\section{Saturated cell current with source resistance}

\subsection{Model and closed form}

A single conducting memory cell is read through a resistance $R$ that lies between its intrinsic source and the grounded source terminal. Let $V_G$ be the control-gate voltage relative to that terminal, $V_T$ the threshold voltage referred to the control gate, and
\begin{equation}
U=V_G-V_T>0
\end{equation}
the applied overdrive. The current $I$ raises the intrinsic source to the potential $IR$, so the overdrive that acts on the channel is
\begin{equation}
y=U-IR .
\end{equation}
The premises are as follows. The resistor is ohmic. The threshold, measured from the intrinsic source, does not depend on the source potential. The drain has no series resistance. In saturation the channel obeys the square law
\begin{equation}
I=\frac{k}{2}\,y^2,\qquad y\ge 0,
\end{equation}
with a gain $k$ independent of voltage. The factor $1/2$ belongs to the definition of $k$.

Saturation requires the intrinsic drain--source voltage to be at least $y$. For a drain terminal at $V_D$ this reads $V_D-IR\ge U-IR$, or
\begin{equation}
V_D\ge U .
\end{equation}
The resistance cancels from the condition.

Elimination of $I$ gives a quadratic equation for the internal overdrive,
\begin{equation}
\frac{kR}{2}\,y^2+y-U=0 .
\end{equation}
Its two roots have the negative product $-2U/(kR)$, so exactly one is positive:
\begin{equation}
y=\frac{\sqrt{1+2kRU}-1}{kR}.
\end{equation}
With $I=(U-y)/R$ the current becomes
\begin{equation}
I=\frac{1+kRU-\sqrt{1+2kRU}}{kR^2}.
\label{eq:current}
\end{equation}
The opposite sign of the square root would give $IR>U$ and hence $y<0$, which contradicts the premise of a conducting channel.

\subsection{Dimensional analysis}

Take current and voltage as independent dimensions. Then $k$ has the dimension current/voltage$^2$, $R$ has voltage/current, and $U$ is a voltage. The four quantities $I,k,U,R$ contain two independent dimensions and therefore form two independent dimensionless groups. A convenient choice is
\begin{equation}
s=kRU,\qquad f=\frac{I}{I_0},\qquad I_0=\frac{kU^2}{2},
\end{equation}
where $I_0$ is the current without resistance. Dimensional analysis alone yields $I=I_0f(s)$. The square law supplies the function. Let
\begin{equation}
r=\sqrt{1+2s},\qquad q=\frac{y}{U}=\frac{r-1}{s}=\frac{2}{1+r}.
\end{equation}
The last form follows from $s=(r-1)(r+1)/2$. Since $I/I_0=(y/U)^2$,
\begin{equation}
f(s)=q^2=\frac{4}{\left(1+\sqrt{1+2s}\right)^2}.
\label{eq:f}
\end{equation}
This form contains no difference of nearly equal terms at small $s$.

A second normalization compares the current with the resistor limit $U/R$:
\begin{equation}
g(s)=\frac{IR}{U}=\frac{s}{2}f(s)=1-q .
\label{eq:g}
\end{equation}
Thus $g$ is the fraction of the applied overdrive that drops across the resistor, and $q$ is the fraction left for the channel. As $s$ grows from zero to infinity, $r$ grows without bound. Hence $q$ and $f$ fall from 1 to 0, while $g$ rises from 0 to 1.

The resistance and the gain also define a voltage and a current scale,
\begin{equation}
V_*=\frac{1}{kR},\qquad I_*=\frac{1}{kR^2}.
\end{equation}
In these units the current is $I/I_*=1+s-\sqrt{1+2s}$ with $s=U/V_*$. All cells that satisfy the premises therefore share one current--overdrive curve after rescaling of the two axes.

\subsection{Small coupling: the channel sets the current}

For $s\ll1$ the binomial series is
\begin{equation}
\sqrt{1+2s}=1+s-\frac{s^2}{2}+\frac{s^3}{2}-\frac{5s^4}{8}+O(s^5).
\end{equation}
Because $f=2(1+s-\sqrt{1+2s})/s^2$, the terms of order 1 and $s$ cancel in the numerator, and
\begin{equation}
f=1-s+\frac54s^2+O(s^3).
\label{eq:small}
\end{equation}
In the original variables,
\begin{equation}
I=\frac{kU^2}{2}-\frac{k^2RU^3}{2}+\frac{5k^3R^2U^4}{8}+\cdots .
\end{equation}
The first correction has a direct reading. To lowest order the source rises by $I_0R=sU/2$. The overdrive falls by the relative amount $s/2$, and the square doubles this to a relative current loss $s$.

The first correction also gives a bound. Equation (\ref{eq:g}) can be written as $q=1-sq^2/2$. Since $q\le1$, it follows that $q\ge1-s/2$. Squaring this for $s\le2$ gives $f\ge1-s+s^2/4\ge1-s$. For $s>2$ the quantity $1-s$ is negative while $f$ is positive. Hence
\begin{equation}
1-s\le f\le1\qquad\text{for all } s\ge0 .
\label{eq:bound1}
\end{equation}

\subsection{Large coupling: the resistor sets the current}

For $s\gg1$ use $w=s^{-1/2}$. Then
\begin{equation}
q=\frac{2w}{w+\sqrt{2+w^2}}=w\left(\sqrt{2+w^2}-w\right)
=\sqrt2\,w-w^2+\frac{\sqrt2}{4}w^3+O(w^5).
\end{equation}
The fraction across the resistor is therefore
\begin{equation}
g=1-\sqrt{\frac{2}{s}}+\frac1s+O(s^{-3/2}),
\label{eq:large}
\end{equation}
and the current is
\begin{equation}
I=\frac UR-\sqrt{\frac{2U}{kR^3}}+\frac{1}{kR^2}+\cdots .
\label{eq:largeI}
\end{equation}
The leading correction comes from the overdrive that the channel still needs. A current near $U/R$ requires $y\simeq\sqrt{2U/(kR)}$, and this voltage is missing from the resistor.

Again the leading correction bounds the result. From $q^2=f=2g/s$ and $g\le1$ follows $q\le\sqrt{2/s}$, so
\begin{equation}
1-\sqrt{\frac2s}\le g\le1 .
\label{eq:bound2}
\end{equation}
The two limits are approached at different rates: the relative correction is of order $s$ on one side and of order $s^{-1/2}$ on the other.

\subsection{Limits in each parameter}

The group $s$ is linear in each of $k$, $U$ and $R$. A small value of any one of them, with the other two fixed, leads to the channel limit, and a large value leads to the resistor limit. The absolute currents nevertheless behave differently.

\paragraph{Gain.} For $k\to0$ the current vanishes as $kU^2/2$, with the correction $-k^2RU^3/2$. For $k\to\infty$ it saturates at $U/R$, and the deficit decreases as $k^{-1/2}$. A fourfold increase of a large gain thus halves the leading deficit.

\paragraph{Overdrive.} For $U\to0$ the current is quadratic, with a cubic correction $-k^2RU^3/2$. For $U\to\infty$ it grows linearly with slope $1/R$. The relative deficit vanishes as $U^{-1/2}$, but the absolute deficit in (\ref{eq:largeI}) grows as $U^{1/2}$. The curve $I(U)$ therefore approaches the slope of the line $U/R$ without approaching the line itself.

\paragraph{Resistance.} For $R\to0$ the current tends to the finite value $kU^2/2$, with a correction linear in $R$. For $R\to\infty$ it vanishes as $U/R$, with a correction $-\sqrt{2U/k}\,R^{-3/2}$.

These regimes are joined by the local exponents $p_x=\partial\ln I/\partial\ln x$, taken with the other two parameters fixed. Since $dr/ds=1/r$ and $s=(r^2-1)/2$,
\begin{equation}
\frac{d\ln f}{d\ln s}=-\frac{2s}{r(1+r)}=\frac1r-1 .
\end{equation}
The prefactor $kU^2/2$ adds 1 to the exponent of $k$ and 2 to that of $U$. Thus
\begin{equation}
p_k=\frac1r,\qquad p_U=1+\frac1r,\qquad p_R=\frac1r-1 .
\label{eq:exponents}
\end{equation}
The relations $p_U-p_k=1$ and $p_k-p_R=1$ follow from the form $I=I_0f(s)$ for any differentiable positive $f$. They express dimensional consistency, whereas the value $1/r$ expresses the square law.

\subsection{Where the crossovers lie}

The two asymptotes meet when $kU^2/2=U/R$, which gives $s=2$. Other definitions of the crossover give other values of $s$:
\begin{itemize}
\item The current has fallen to half of $I_0$ when $q=1/\sqrt2$. From $s=2(1-q)/q^2$ this is $s=4-2\sqrt2$.
\item The exponents lie midway between their limits when $1/r=1/2$, so $s=3/2$. There a relative change of $k$ and an equal relative change of $R$ have opposite first-order effects of the same size.
\item The applied overdrive divides equally between channel and resistor when $q=1/2$, so $s=4$.
\end{itemize}
Each value of $s$ converts into a crossover of one parameter at fixed values of the others:
\begin{equation}
R_\times=\frac{s}{kU},\qquad U_\times=\frac{s}{kR},\qquad k_\times=\frac{s}{RU}.
\label{eq:cross}
\end{equation}

The intersection $s=2$ has a further property. Let $M=\min(I_0,U/R)$. For $s\le2$ one has $M=I_0$, and $I/M=f$ decreases with $s$. For $s\ge2$ one has $M=U/R$, and $I/M=g$ increases. The smallest ratio therefore occurs at $s=2$, and
\begin{equation}
\frac{3-\sqrt5}{2}\le\frac{I}{\min(kU^2/2,\;U/R)}\le1 .
\label{eq:min}
\end{equation}
The lower bound is 0.382. The smaller asymptote thus fixes the current to within this factor for every positive $k$, $U$ and $R$.

How closely does the current follow the smaller asymptote through the crossover? The plot shows $I/I_0$ against $s$ on logarithmic axes, with the channel limit 1 and the resistor limit $(U/R)/I_0=2/s$; in these variables no other parameter remains to be fixed. The full curve stays below both limits and lies farthest below the smaller one at their intersection $s=2$, where it has the value 0.382.

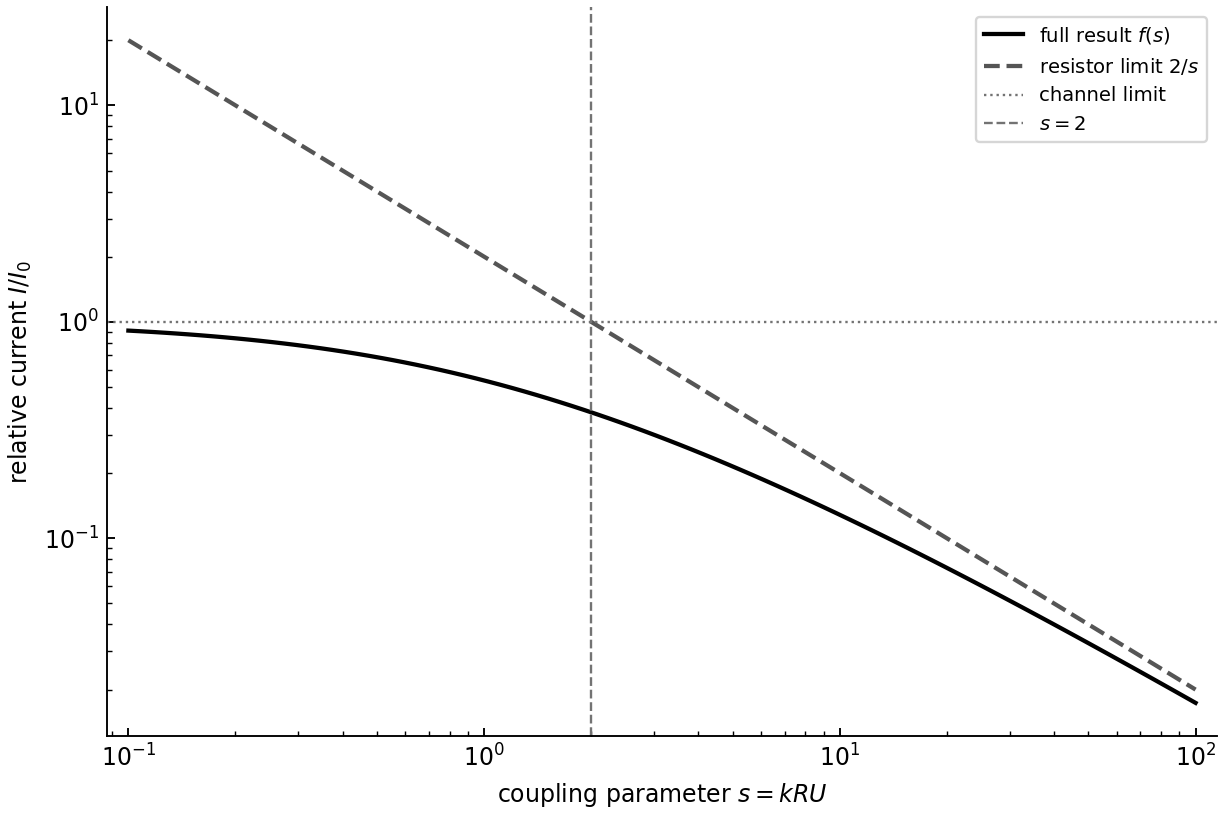

The width of the transition follows from a tolerance $\delta$ with $0<\delta<1$. The channel asymptote has relative deficit $1-f=\delta$ at $s_-$, and the resistor asymptote has relative deficit $1-g=\delta$ at $s_+$. Insertion of $q=\sqrt{1-\delta}$ and $q=\delta$ into $s=2(1-q)/q^2$ gives
\begin{equation}
s_-=\frac{2\left(1-\sqrt{1-\delta}\right)}{1-\delta},\qquad
s_+=\frac{2(1-\delta)}{\delta^2}.
\label{eq:edges}
\end{equation}
For small $\delta$ these become $s_-\simeq\delta$ and $s_+\simeq2/\delta^2$, so the ratio of the edges grows as $2/\delta^3$. For $\delta=$ 0.1 the edges are $s_-=$ 0.114 and $s_+=$ 180, with a ratio of 1578.

\subsection{Numbers for a weak embedded cell}

Consider a model cell with an overdrive of 0.4 V. Its assumed gain is 50 $\mu$A/V$^2$, and its assumed source resistance is 10 k$\Omega$. The coupling parameter is
\begin{equation}
s=kRU,
\end{equation}
with the value 0.200. Without resistance the cell would carry 4 $\mu$A. Equation (\ref{eq:current}) gives 3.36 $\mu$A, a relative loss of 16.1 percent. The intrinsic source rises by 33.6 mV. Saturation requires a drain voltage of at least 0.4 V.

The expansion (\ref{eq:small}) can be checked term by term. The first correction gives 3.20 $\mu$A, which lies below the full result as (\ref{eq:bound1}) demands. The second correction raises the estimate to 3.40 $\mu$A, which is closer to the full result.

Table \ref{tab:cross} applies (\ref{eq:cross}) to this cell. Its resistance lies a factor 10 below the intersection of the asymptotes. The same factor separates its overdrive and its gain from their respective intersections, because $s$ is linear in all three.

\begin{table}[h]
\centering
\caption{Crossovers of the model cell. Each of the last two columns varies one parameter and keeps the others at their stated values.}
\label{tab:cross}
\begin{tabular}{lccc}
\hline
Criterion & $s$ & $R_\times$ (k$\Omega$) & $U_\times$ (V)\\
\hline
$I=I_0/2$ & 1.17 & 58.6 & 2.34\\
Midpoint of exponents & 3/2 & 75 & 3\\
Equal asymptotes & 2 & 100 & 4\\
Equal voltage drops & 4 & 200 & 8\\
\hline
\end{tabular}
\end{table}

Table \ref{tab:sweep} follows the same cell through a range of assumed resistances. The exponent $p_U$ moves from near its channel limit 2 toward its resistor limit 1.

\begin{table}[h]
\centering
\caption{Current of the model cell at fixed gain and overdrive.}
\label{tab:sweep}
\begin{tabular}{ccccc}
\hline
$R$ (k$\Omega$) & $s$ & $U/R$ ($\mu$A) & $I$ ($\mu$A) & $p_U$\\
\hline
1 & 0.0200 & 400 & 3.92 & 1.98\\
10 & 0.200 & 40 & 3.36 & 1.85\\
100 & 2 & 4 & 1.53 & 1.45\\
1000 & 20 & 0.400 & 0.292 & 1.16\\
\hline
\end{tabular}
\end{table}

In the last row the resistor limit with its first correction gives 0.274 $\mu$A, and the second correction changes this to 0.294 $\mu$A. The full current lies between the two estimates.

\subsection{Consequence for the read window}

A shift of the threshold by $+\Delta$ lowers the overdrive to $U-\Delta$. The current change per small shift is set by the external transconductance, the derivative of (\ref{eq:current}):
\begin{equation}
g_m=\frac{\partial I}{\partial U}=\frac1R\left(1-\frac{1}{\sqrt{1+2kRU}}\right).
\label{eq:gm}
\end{equation}
Its limits with leading corrections are
\begin{align}
g_m&=kU\left(1-\frac32s+O(s^2)\right), & s&\ll1,\\
g_m&=\frac1R\left(1-\frac{1}{\sqrt{2s}}+O(s^{-3/2})\right), & s&\gg1 .
\end{align}
At small $s$ the relative loss of transconductance is thus $3/2$ times the relative loss of current, to first order.

For a finite shift with $0<\Delta<U$ the read window is the difference of two currents from (\ref{eq:current}):
\begin{equation}
\Delta I=I(U)-I(U-\Delta)=\frac1R\left[\Delta-\frac{\sqrt{1+2kRU}-\sqrt{1+2kR(U-\Delta)}}{kR}\right].
\label{eq:window}
\end{equation}
Since $g_m=ky/r<kU$ at every positive overdrive, integration over the shift shows that the resistance narrows the window. The second derivative $\partial^2I/\partial U^2=k/r^3$ is positive, so the linear estimate $g_m\Delta$ exceeds $\Delta I$.

For the model cell $g_m$ is 15.5 $\mu$A/V, compared with 20 $\mu$A/V without resistance. An assumed threshold shift of 0.1 V gives a window of 1.39 $\mu$A. The linear estimate is 1.55 $\mu$A, and the window without resistance is 1.75 $\mu$A. The source resistance therefore removes 20.5 percent of the window, a larger fraction than it removes from the current itself.